# Storage time of a long-base p⁺n diode

## Question

A model p⁺n diode carries a steady forward current $I_F$. At $t=0$ the current is switched abruptly to a constant reverse value of magnitude $I_R$. The storage time $t_s$ ends when the excess hole density at the junction edge of the n base reaches zero.

(a) Reduce the base to independent modes and solve one mode. (5 marks)
(b) Find $t_s$ by adding the modes. (5 marks)
(c) Verify the result with the density profile. (3 marks)
(d) Evaluate $t_s$ for $I_F=I_R$. (3 marks)
(e) Compare with the single-mode model, and decide whether a finite number of modes can give the law of part (b) for every current ratio. (4 marks)

**Data.** $I_F=1$ mA, $I_R=1$ mA, junction area $A=0.1$ mm², donor density $N_D=10^{17}$ cm⁻³. The hole lifetime $\tau=1000$ ns and hole diffusion coefficient $D=10$ cm²/s are assumed parameters of the model.

**Premises.** The base fills $x\ge 0$. Holes carry the whole junction current. They move in the base by diffusion in one dimension and recombine at low injection with constant $\tau$. Charging of the depletion layer is left out, and its edge stays at $x=0$. Forward current is positive, and $q$ is the elementary charge.

## Solution

### (a) One mode

The excess hole density $p(x,t)$ obeys

$$\frac{\partial p}{\partial t}=D\frac{\partial^2 p}{\partial x^2}-\frac{p}{\tau},\qquad I(t)=-qAD\left.\frac{\partial p}{\partial x}\right|_{x=0},\qquad p(\infty,t)=0 .$$

Let $L=\sqrt{D\tau}$, $\xi=x/L$, $\theta=t/\tau$, $\rho=I_R/I_F$ and $n=p/p_F$, with $p_F=I_FL/(qAD)$. Then

$$\frac{\partial n}{\partial\theta}=\frac{\partial^2 n}{\partial\xi^2}-n,\qquad -\left.\frac{\partial n}{\partial\xi}\right|_{0}=j,$$

where $j=1$ before the switch and $j=-\rho$ after it. The forward steady state is $n=e^{-\xi}$, so $p_F$ is the junction density before the switch.

Define the mode amplitudes

$$N_k(\theta)=\int_0^\infty n\cos(k\xi)\,d\xi,\qquad n(0,\theta)=\frac{2}{\pi}\int_0^\infty N_k(\theta)\,dk .$$

Two integrations by parts turn the diffusion equation into one ordinary equation for each $k$:

$$\frac{dN_k}{d\theta}=-(1+k^2)N_k+j .$$

The initial value is the transform of $e^{-\xi}$, namely $N_k(0)=1/(1+k^2)$. With $j=-\rho$ the solution is

$$N_k(\theta)=\frac{-\rho+(1+\rho)\,e^{-(1+k^2)\theta}}{1+k^2}.$$

### (b) All modes

Adding the modes at the junction gives

$$n(0,\theta)=-\rho+(1+\rho)\,G(\theta),\qquad G(\theta)=\frac{2}{\pi}\int_0^\infty\frac{e^{-(1+k^2)\theta}}{1+k^2}\,dk .$$

Here $G(0)=1$. Differentiation removes the denominator and leaves a Gaussian integral:

$$\frac{dG}{d\theta}=-\frac{2}{\pi}e^{-\theta}\int_0^\infty e^{-k^2\theta}\,dk=-\frac{e^{-\theta}}{\sqrt{\pi\theta}} .$$

Integrating from $0$ to $\theta$ with the substitution $\theta'=v^2$ gives $G=1-\operatorname{erf}\sqrt\theta$. Therefore

$$n(0,\theta)=1-(1+\rho)\operatorname{erf}\sqrt{\theta}.$$

The error function rises monotonically from 0 to 1, so there is one zero, at

$$\boxed{\operatorname{erf}\sqrt{\frac{t_s}{\tau}}=\frac{I_F}{I_F+I_R}}$$

### (c) Check with the profile

The density after the switch is $n(\xi,\theta)=e^{-\xi}-(1+\rho)\,h(\xi,\theta)$, with

$$h=\frac12\left[e^{-\xi}\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt\theta}-\sqrt\theta\right)-e^{\xi}\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt\theta}+\sqrt\theta\right)\right].$$

Substitution confirms $\partial_\theta h=\partial_\xi^2h-h$ and $-\partial_\xi h|_0=1$. Hence $-\partial_\xi n|_0=1-(1+\rho)=-\rho$, as required. For $\xi>0$, $h\to0$ as $\theta\to0$, which restores the forward profile; for fixed $\theta$, $h\to0$ as $\xi\to\infty$. At the junction $h(0,\theta)=\operatorname{erf}\sqrt\theta$, in agreement with part (b).

At $t_s$ the junction density is zero but its slope is $\partial_\xi n|_0=\rho>0$. Excess holes therefore remain just inside the base.

### (d) Equal currents

For $I_F=I_R$ the right-hand side of the law is $1/2$, so

$$t_s=\tau\left[\operatorname{erf}^{-1}\!\left(\tfrac12\right)\right]^2 .$$

The root is $\sqrt{t_s/\tau}=0.4769$. Thus $t_s/\tau=0.2275$ and $t_s=227$ ns.

The diffusion length is $L=31.6$ µm and the forward junction density is $p_F=1.97 \times 10^{15}$ cm⁻³. The latter is 2.0 % of $N_D$, consistent with the low-injection premise.

### (e) One mode against the full law

The mode $k=0$ is the total stored charge $Q$ divided by its forward value $I_F\tau$:

$$N_0(\theta)=-\rho+(1+\rho)e^{-\theta}.$$

A single-mode model gives the density the fixed shape $e^{-\xi}$, so its junction density vanishes together with $Q$. Its storage time is

$$t_Q=\tau\ln\!\left(1+\frac{I_F}{I_R}\right).$$

For equal currents $t_Q=693$ ns, which is 3.05 times $t_s$. The charge balance of the full model at $t_s$ accounts for the difference:

| Share of the initial charge $I_F\tau$ | Expression | Value |
|---|---|---|
| still in the base | $(1+\rho)e^{-\theta_s}-\rho$ | 0.593 |
| removed by the reverse current | $\rho\theta_s$ | 0.227 |
| recombined | $(1+\rho)(1-e^{-\theta_s})-\rho\theta_s$ | 0.179 |

Here $\theta_s=t_s/\tau$. Other current ratios give:

| $I_R/I_F$ | $t_s/\tau$, full law | $t_Q/\tau$, one mode |
|---|---|---|
| 1/2 | 0.468 | 1.10 |
| 1 | 0.227 | 0.693 |
| 2 | 0.0928 | 0.405 |
| 4 | 0.0321 | 0.223 |

The order $t_s<t_Q$ holds for every ratio. In $G$ the weight $(2/\pi)/(1+k^2)$ integrates to 1, while $e^{-k^2\theta}<1$ for $k>0$ and $\theta>0$. Hence $G(\theta)<e^{-\theta}$. At $\theta_s$ this gives $N_0>n(0,\theta_s)=0$, so charge is still stored when the junction density vanishes.

The current ratio $I_R/I_F$ is varied in the figure, which shows both storage times in units of $\tau$; no other parameter enters the curves. The full law lies below the single-mode result throughout, and the factor $t_Q/t_s$ between them grows with the reverse current, from 3.05 at equal currents to 6.95 at $I_R=4I_F$.

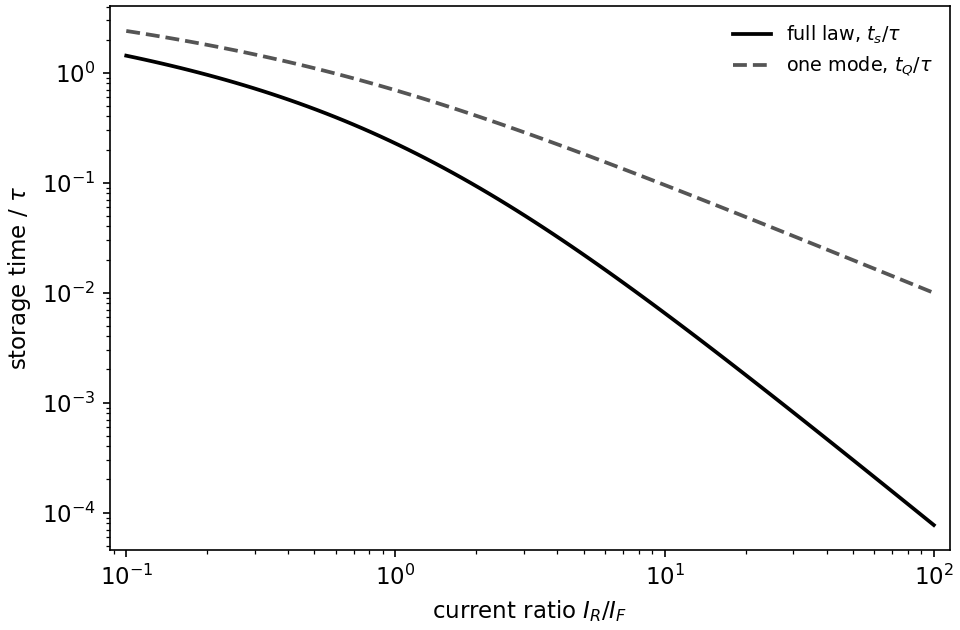

**Can a finite number of modes suffice?** Take any finite set of amplitudes that obey linear rate equations with constant coefficients and are driven by the current. Let the junction density be a fixed linear combination of them, scaled to 1 in the forward steady state. By linearity it equals $1-(1+\rho)s(\theta)$ after the switch, where $s$ is the response to a unit current step. The amplitudes are continuous and have finite derivatives, so $s(0)=0$ and $s^2/\theta\to0$ as $\theta\to0$.

To give the boxed law for every $\rho>0$, the model would need $s(\theta)=\operatorname{erf}\sqrt\theta$ for every $\theta>0$. But

$$\lim_{\theta\to0}\frac{\operatorname{erf}^2\sqrt\theta}{\theta}=\frac4\pi\neq0 .$$

No finite set can meet this condition. One hole density on a half-line, with its continuum of independently solved modes, does meet it and gives the law for every current ratio.